Upper bound on the drive gain of a saddle-fin channel

A recessed DRAM access transistor carries its current down one wall of a trench, along the bottom and up the other wall. In a saddle fin, the gate also wraps the sides of the silicon at the bottom. This guide derives how much current the wrapping adds, and a ceiling on that gain that no fin height can pass. At each "Stop and predict", write down an answer before reading on.

1. Geometry and premises

Let s be the distance along the channel, measured from source to drain. The path has three segments in series:

  first wall: length d, gated width W
  bottom: length Lb, gated width W + 2H
  second wall: length d, gated width W

The bottom width is the fin top, W, plus two side faces of height H. The plain recess used for comparison has the same d, Lb and W, but H = 0. All of d, Lb and W are positive.

The premises are:

(a) The device is an n-channel transistor in strong inversion. Its mobility μ, gate capacitance per area C and threshold voltage VT are the same on every gated face, and the same in both devices.

(b) The channel potential V, measured from the source, depends on s alone. At each s the current is therefore spread evenly over the whole gated width w(s), including the side faces.

(c) Transport is by drift, and the gradual-channel relation holds: the mobile charge per area has magnitude C(Vov − V), where Vov = VG − VT is the gate overdrive and VG is the gate-source voltage.

(d) The drain-source voltage VD satisfies 0 < VD < Vov, and both devices are compared at equal VG and VD. Source and drain contacts add no resistance.

The drive gain is defined as G = I(saddle) / I(plain), with I the magnitude of the drain current.

2. From local current to total current

The drift current through a cross-section is width times charge per area times mobility times field:

  I = w(s) μ C (Vov − V) dV/ds

In steady state no charge accumulates, so I is the same at every s.

Stop and predict: w changes abruptly at the trench corners. Which quantity must jump there to keep I constant?

The potential V is continuous, so the charge per area is continuous too. The field dV/ds must jump, by the inverse ratio of the widths. The wide bottom has the smaller field at its corners.

Now separate the variables, dividing by w(s) and multiplying by ds:

  I ds / w(s) = μ C (Vov − V) dV

Integrate from source to drain. On the left, s runs over the full path; on the right, V runs from 0 to VD:

  I S = μ C (Vov VD − VD²/2), where S = ∫ ds / w(s)

The number S is the length of the channel counted in squares. The right side contains no geometry, so it is equal for the two devices. Dividing one current by the other gives

  G = S(plain) / S(saddle)

For VD much smaller than Vov, the term VD²/2 drops out and I is proportional to VD, which is the linear region. The ratio G is the same there as at any other VD allowed by premise (d).

3. Counting squares

Stop and predict: do the three segments add their widths, or their ratios of length to width?

The integral S runs along the path, so it adds length divided by width:

  S(plain) = d/W + Lb/W + d/W = (2d + Lb)/W

  S(saddle) = d/W + Lb/(W + 2H) + d/W = 2d/W + Lb/(W + 2H)

Divide the first by the second, then multiply numerator and denominator by W:

  G = (2d + Lb) / (2d + Lb W/(W + 2H))

Check the case H = 0: the fraction W/(W + 2H) becomes 1, and G = 1, as it must for two identical devices.

4. The ceiling

Stop and predict: let the fin grow without limit. Does G grow without limit as well?

Look at the denominator. The fin height enters through the term Lb W/(W + 2H) alone. This term is positive for every finite H, so the denominator is larger than 2d. Hence

  G < (2d + Lb)/(2d) = 1 + Lb/(2d)

Call the right side G∞. To see that no smaller number would serve as a bound for all H, let H → ∞. The term Lb W/(W + 2H) then tends to 0, and G tends to G∞. The ceiling is approached as closely as desired but is not reached at any finite height.

The reason is visible in S(saddle). A tall fin removes the squares of the bottom segment, but the 2d/W squares of the two walls remain in series with it.

5. How fast the ceiling is approached

First check that a taller fin does help. Multiply numerator and denominator of G by W + 2H:

  G = (2d + Lb)(W + 2H) / [2d(W + 2H) + Lb W]

The quotient rule gives

  dG/dH = 2(2d + Lb) Lb W / [2d(W + 2H) + Lb W]²

Every factor is positive, so G rises steadily with H.

Stop and predict: which fin height delivers half of the largest possible improvement?

The improvement over the plain recess is G − 1. Subtracting 1 from the last form of G leaves

  G − 1 = 2H Lb / [2d(W + 2H) + Lb W]

The largest possible improvement is G∞ − 1 = Lb/(2d). Divide by it, then divide numerator and denominator by 2d:

  f = (G − 1)/(G∞ − 1) = 2H / [2H + W(1 + Lb/(2d))] = 2H / (2H + G∞ W)

The fraction f equals one half when 2H = G∞ W, so the half-gain height is

  H(half) = W G∞/2

Thus, at equal W, a channel with a higher ceiling needs a taller fin to come halfway to it.

6. The role of recess depth

Stop and predict: at fixed H, W and Lb, does a shallower recess raise or lower the gain?

Write r = W/(W + 2H), which lies between 0 and 1 for a finite fin with H > 0. Then G = (2d + Lb)/(2d + r Lb), and differentiation with respect to d gives

  dG/dd = −2(1 − r) Lb / (2d + r Lb)²

This is negative. A shallower recess raises G, because the wrapped bottom then holds a larger share of the squares. It also raises the ceiling 1 + Lb/(2d).

7. Numerical illustration: a saddle fin with shallow recess

Take a model cell of the 50 nm class. The fin width W and the bottom length Lb are both assumed equal to 50 nm. Each wall has an assumed channel length d = 40 nm, shorter than the bottom segment, and the side faces have an assumed height H = 30 nm. The results belong to this model cell.

Stop and predict: the bottom width grows by the factor (W + 2H)/W = 2.20. Will the current grow by the same factor?

Count the squares first:

  S(plain) = (2d + Lb)/W = 2.60
  S(saddle) = 2d/W + Lb/(W + 2H) = 2.05

Their ratio is the drive gain:

  G = 1.27

The ceiling for this recess is

  G∞ = 1 + Lb/(2d) = 1.625

The width factor is larger than the ceiling, so it cannot be the current gain at any fin height. The chosen fin delivers f = 42.5 % of the largest possible improvement. Half of that improvement would need H(half) = 40.6 nm.

Doubling the side height to 60 nm raises the gain to G = 1.37, still below G∞. The wall squares, 2d/W = 1.60, are untouched by the taller fin, and they set the bound G < 1 + Lb/(2d) = 1.625.

How closely does the drive gain approach its ceiling as the fin grows taller? The plot shows G against H for the model cell, with W and Lb held at 50 nm and d at 40 nm. The curve climbs steeply at first, reaches half of the largest possible improvement at H(half) = 40.6 nm, and then flattens while staying below G∞.

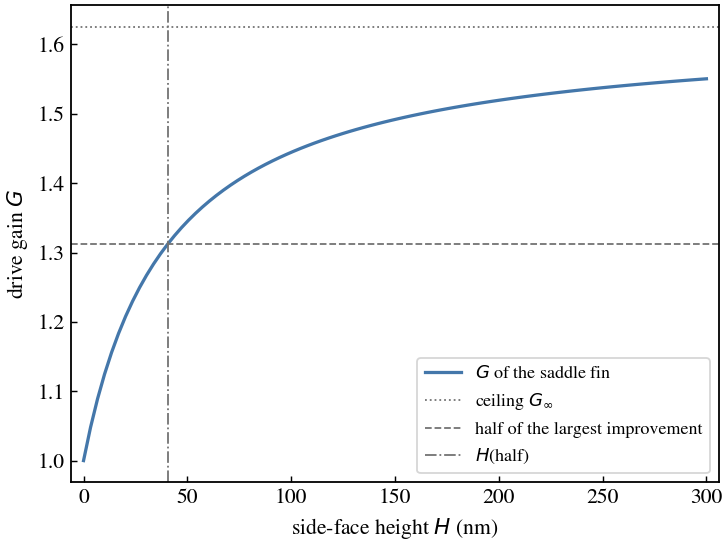

